# Noise factor of the matched common-gate amplifier

**Result.** A transistor carries white channel noise $4kT\gamma g_{d0}$ at channel temperature $T$. In a common-gate stage with $g_mR_s=1$ and $\alpha=g_m/g_{d0}$, the noise factor at low frequency is

$$F = 1+\frac{T}{T_0}\,\frac{\gamma}{\alpha},$$

where $T_0$ is the reference temperature of the source. For $T=T_0$ this becomes $F=1+\gamma/\alpha$. The problems below derive the result, find what "low frequency" means, and apply it to a stage at 77 K with a source reference of 290 K.

## Circuit, signs and premises

The gate is at ac ground. A signal voltage $v_s$ in series with the source resistance $R_s$ drives the source terminal of the transistor. The voltage of that terminal to ground is $v$, so the gate-source voltage is $-v$. The output is the drain current $i_d$, counted positive when it flows from drain to source inside the transistor.

The channel noise is a current source $i_n$ from drain to source, in parallel with the controlled source $g_m v_{gs}$. Hence

$$i_d=-g_mv+i_n .$$

All spectral densities are one-sided and refer to a bandwidth of one hertz:

- The source resistance at temperature $T_0$ has the voltage density $S_s=4kT_0R_s$.
- The channel has the current density $S_n=4kT\gamma g_{d0}$.

Here $k$ is the Boltzmann constant and $g_{d0}$ is the drain-source conductance at zero drain-source voltage and the same gate-source bias. The factor $\gamma$ is defined by this expression for $S_n$. Any departure from the thermal noise of a conductance $g_{d0}$ at temperature $T$ is therefore contained in $\gamma$. The expression for $S_s$ is Nyquist's theorem for $hf\ll kT_0$.

The noise factor $F$ is the total output noise density with the source at $T_0$, divided by the part of it that comes from the source. The noise figure is $10\log_{10}F$ in decibels.

The premises are:

- The two noise sources are uncorrelated.
- Load noise, gate noise and flicker noise are left out.
- Body effect and output conductance are left out.
- The bias path at the source terminal has infinite ac impedance and adds no noise.
- Capacitances are left out, except in Problem 6.

## Problem 1: input resistance and match

**Question.** Find the input resistance at the source terminal, the condition for a match, and the fraction of the available signal power that enters the transistor.

**Solution.** Set $i_n=0$ and apply a test voltage $v$ to the source terminal. The current that enters this terminal from outside is $-i_d=g_mv$. The input resistance is therefore

$$R_{in}=\frac{v}{g_mv}=\frac{1}{g_m}.$$

It equals the source resistance when $g_mR_s=1$.

For other values, write $x=g_mR_s$. The reflection coefficient with respect to $R_s$ is

$$\Gamma=\frac{R_{in}-R_s}{R_{in}+R_s}=\frac{1-x}{1+x}.$$

The voltage divider gives $v=v_s/(1+x)$ for the signal. With $v_s$ as an rms value, the power entering the transistor is $g_mv^2$, and the available power is $v_s^2/(4R_s)$. Their ratio is

$$\frac{4x}{(1+x)^2}=1-\Gamma^2 .$$

It reaches 1 at $x=1$, where $\Gamma=0$.

The input resistance comes from the controlled source. It has no thermal noise of its own to be added to $S_n$: the noise of the transistor in this model is $i_n$, and it is counted once.

## Problem 2: how signal and channel noise reach the output

**Question.** Express $i_d$ through $v_s$ and $i_n$. What fraction of the channel noise current reaches the output at match?

**Solution.** The currents into the source node add to zero. The signal source supplies $(v_s-v)/R_s$ and the transistor supplies $i_d$:

$$\frac{v_s-v}{R_s}+i_d=0,\qquad i_d=-g_mv+i_n .$$

Substituting the second equation into the first gives

$$v=\frac{v_s+R_si_n}{1+g_mR_s}.$$

Putting this voltage back into the second equation gives

$$i_d=\frac{-g_mv_s+i_n}{1+g_mR_s}.$$

At $g_mR_s=1$ this is $i_d=(-g_mv_s+i_n)/2$. Half of the noise current reaches the output.

The other half is cancelled by feedback. The current $i_n$ flows into the source node and raises $v$ by $R_si_n/2$. The gate-source voltage falls by the same amount, and the controlled current changes by $-g_mR_si_n/2=-i_n/2$.

The signal and the noise current share the denominator $1+g_mR_s$. The feedback reduces both by the same factor, so it drops out of their ratio.

## Problem 3: noise factor for any input resistance

**Question.** Derive $F$ for arbitrary $g_mR_s$. Show that a noiseless load impedance does not change it.

**Solution.** For uncorrelated sources the output densities add. Each input density is multiplied by the squared magnitude of its transfer factor from Problem 2:

$$S_{out}=\frac{g_m^2\,4kT_0R_s+4kT\gamma g_{d0}}{(1+g_mR_s)^2}.$$

The first term comes from the source. Dividing the whole by this term gives

$$F=1+\frac{4kT\gamma g_{d0}}{g_m^2\,4kT_0R_s}
=1+\frac{T}{T_0}\,\frac{\gamma g_{d0}}{g_m^2R_s}.$$

With $g_{d0}=g_m/\alpha$ this becomes

$$F=1+\frac{T}{T_0}\,\frac{\gamma}{\alpha}\,\frac{1}{g_mR_s}.$$

Now let the drain current flow through a noiseless load impedance $Z_L$. With the output conductance left out, $i_d$ does not depend on the drain voltage. The output voltage is $-Z_Li_d$, and both terms of $S_{out}$ are multiplied by $|Z_L|^2$. At any frequency where $Z_L\neq0$, their ratio and hence $F$ stay the same.

## Problem 4: the matched stage

**Question.** Apply the match condition. Also state the result as an equivalent noise temperature at the input.

**Solution.** With $g_mR_s=1$ the last factor in Problem 3 equals 1:

$$\boxed{F=1+\frac{T}{T_0}\,\frac{\gamma}{\alpha}}$$

The two temperatures have different origins. $T$ belongs to the channel and enters through $S_n$. $T_0$ belongs to the definition of $F$ and enters through $S_s$. They cancel when they are equal, which leaves $F=1+\gamma/\alpha$.

The equivalent input noise temperature $T_e$ is the amount by which the temperature of $R_s$ would have to rise to produce the noise that the transistor adds. Since the source contribution is proportional to its temperature, $F=1+T_e/T_0$. Therefore

$$T_e=T_0(F-1)=T\,\frac{\gamma}{\alpha}.$$

The reference temperature has dropped out. At fixed $\gamma$ and $\alpha$, the added noise of a matched stage is proportional to the channel temperature.

The match condition also fixes the transconductance at $g_m=1/R_s$. A different $R_s$ calls for a different $g_m$, but the matched noise factor remains the same if $T$, $\gamma$ and $\alpha$ do.

## Problem 5: a source that is not at the reference temperature

**Question.** The source resistance is physically at temperature $T_s$ instead of $T_0$. Find the output noise density. Does the noise factor change?

**Solution.** Replace $T_0$ by $T_s$ in the source term of $S_{out}$ and take out the common factor:

$$S_{out}=\frac{4kR_sg_m^2}{(1+g_mR_s)^2}\,(T_s+T_e),\qquad
T_e=\frac{T\gamma}{\alpha g_mR_s}.$$

For the matched stage the ratio of total noise to source noise is

$$\frac{T_s+T_e}{T_s}=1+\frac{T}{T_s}\,\frac{\gamma}{\alpha}.$$

If source and channel are at the same temperature, this ratio is $1+\gamma/\alpha$, whatever that temperature is. It equals $F$ when $T_s=T_0$.

The noise factor itself does not change with $T_s$, because its definition prescribes a source at $T_0$. To find the actual output noise of a receiver with a cold source, add $T_s$ and $T_e$. To quote $F$, use $T_0$.

## Problem 6: what counts as low frequency

**Question.** Add a capacitance $C$ from the source terminal to ground, which includes the gate-source capacitance because the gate is at ac ground. Keep $g_mR_s=1$ and leave $C$ untuned. Up to which frequency does $F-1$ stay within a fraction $\delta$ of its low-frequency value?

**Solution.** The capacitance draws the current $j\omega Cv$ out of the source node:

$$\frac{v_s-v}{R_s}-j\omega Cv+i_d=0 .$$

Together with $i_d=-g_mv+i_n$ this gives

$$i_d=\frac{-g_mv_s+(1+j\omega CR_s)\,i_n}{1+g_mR_s+j\omega CR_s}.$$

The denominator is again common to both terms. The numerator of the noise term has grown, because part of $i_n$ now returns to ground through $C$. Taking squared magnitudes gives

$$F=1+\frac{T}{T_0}\,\frac{\gamma}{\alpha}\,\frac{1+(\omega CR_s)^2}{g_mR_s}.$$

Define the corner frequency $f_c=g_m/(2\pi C)$. At $g_mR_s=1$ the product $\omega CR_s$ equals $f/f_c$, and

$$F=1+\frac{T}{T_0}\,\frac{\gamma}{\alpha}\left[1+\left(\frac{f}{f_c}\right)^2\right].$$

The relative increase of $F-1$ is $(f/f_c)^2$. It stays within $\delta$ for

$$f\le f_c\sqrt{\delta}.$$

This is the meaning of "low frequency" in the boxed result, under the premise of white channel noise. The increase is quadratic in $f$, so a tolerance four times as large doubles the usable frequency.

## Problem 7: giving up some match for less noise

**Question.** The transistor is made wider at fixed terminal voltages, so that $g_mR_s>1$. The reflection coefficient may reach the magnitude $\rho<1$. What is the lowest low-frequency noise factor?

**Solution.** Treat the wider transistor as $N$ identical transistors in parallel with independent noise. Then $g_m$, $g_{d0}$ and $S_n$ all grow by the factor $N$. The ratio $\alpha=g_m/g_{d0}$ is unchanged, and so is $\gamma=S_n/(4kTg_{d0})$.

Problem 3 then shows that $F-1$ falls as $1/x$ with $x=g_mR_s$. The lowest value lies at the largest permitted $x$. For $x>1$, Problem 1 gives

$$\rho=\frac{x-1}{x+1}\quad\Longrightarrow\quad x=\frac{1+\rho}{1-\rho}.$$

The noise factor is therefore

$$F=1+\frac{T}{T_0}\,\frac{\gamma}{\alpha}\,\frac{1-\rho}{1+\rho}.$$

At $\rho=0$ the matched result returns. The match maximises the signal power that enters the transistor, but it does not minimise $F$. A return loss of $L$ decibels corresponds to $\rho=10^{-L/20}$.

## Problem 8: a cooled CMOS stage

**Question.** A model of a 28 nm CMOS common-gate stage has its channel at 77 K. The source resistance is 50 Ω and the source reference is 290 K. At the cold bias point, assume $\gamma=$ 1.2, $\alpha=$ 0.8 and a corner frequency $f_c=$ 80 GHz. The bias is set for a match at 77 K, and the signal frequency is 6 GHz.

1. Find the required $g_m$ and the resulting $g_{d0}$.
2. Find the low-frequency noise factor, noise figure and noise temperature.
3. Confirm the noise factor from the output noise currents in a bandwidth of 1 MHz.
4. Check the low-frequency condition for $\delta=$ 1 percent.
5. Find the noise factor if a return loss of 10 dB is accepted.

**Solution.** The gate length appears in none of the formulas. The transistor enters through $g_m$, $\gamma$, $\alpha$ and $f_c$. The numbers below are results of this model with its assumed parameters.

**1. Conductances.** The match requires $g_m=1/R_s=$ 20 mA/V. Then $g_{d0}=g_m/\alpha=$ 25 mA/V.

**2. Noise factor.** The temperature ratio is $T/T_0=$ 0.266, and $\gamma/\alpha=$ 1.50. The boxed result gives

$$F=1+\frac{T}{T_0}\,\frac{\gamma}{\alpha}= 1.398.$$

The noise figure is 1.46 dB, and the noise temperature is $T_e=T\gamma/\alpha=$ 116 K.

Leaving out the factor $T/T_0$ would give $1+\gamma/\alpha=$ 2.50, or 3.98 dB. That is the noise factor of a matched stage whose channel is at 290 K with the same $\gamma$ and $\alpha$. It is also the ratio of total to source noise when source and channel are both at 77 K, as found in Problem 5. It is not the noise factor of the cooled stage.

**3. Output noise currents.** At match the transfer factor is $g_m/2$ for the source voltage and $1/2$ for the channel current. In the bandwidth $B$ the rms output currents are:

| Origin | Formula | rms current |
|---|---|---|
| Source at $T_0$ | $\tfrac12 g_m\sqrt{4kT_0R_sB}$ | 8.95 nA |
| Channel at $T$ | $\tfrac12\sqrt{4kT\gamma g_{d0}B}$ | 5.65 nA |
| Both together | root of the sum of squares | 10.6 nA |

The squared ratio of the last current to the first is 1.398, in agreement with $F$ from step 2.

**4. Frequency.** The limit is $f_c\sqrt{\delta}=$ 8 GHz, and the signal frequency lies below it. At 6 GHz the full expression of Problem 6 gives $F=$ 1.401. The ratio $hf/(kT)$ is 0.0037 at the channel temperature and smaller still at $T_0$, so the condition $hf\ll kT_0$ of the source noise formula is met.

The plot below shows the full noise factor of the matched stage against frequency for channels at 77 K and 290 K, with the source reference at 290 K and $\gamma=$ 1.2, $\alpha=$ 0.8 and $f_c=$ 80 GHz held fixed. Up to the marked limit $f_c\sqrt{\delta}$ both curves stay close to their low-frequency results, and towards $f_c$ they rise clearly above them. The cooled channel gives the lower noise factor at every frequency shown.

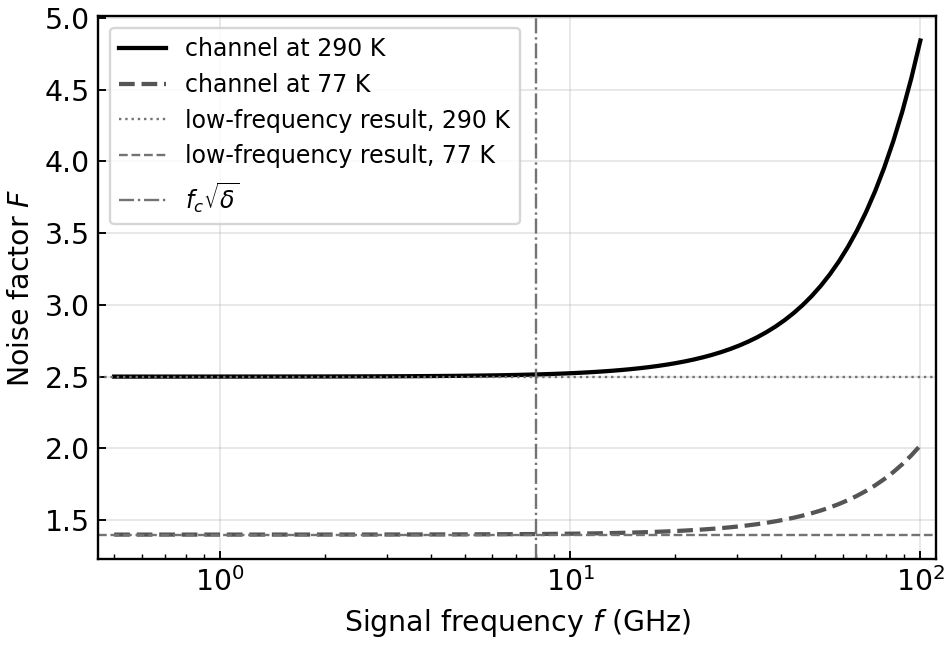

**5. Accepted mismatch.** The return loss corresponds to $\rho=$ 0.316, and Problem 7 gives $g_mR_s=$ 1.92. The transistor is widened until $g_m=$ 38.5 mA/V. The low-frequency noise factor falls to 1.207, or 0.817 dB. The fraction of available signal power that enters the transistor falls from 1 to $1-\rho^2=$ 0.900.

For the matched stage at 77 K with a source reference of 290 K, the low-frequency result is $F=$ 1.398, a noise figure of 1.46 dB.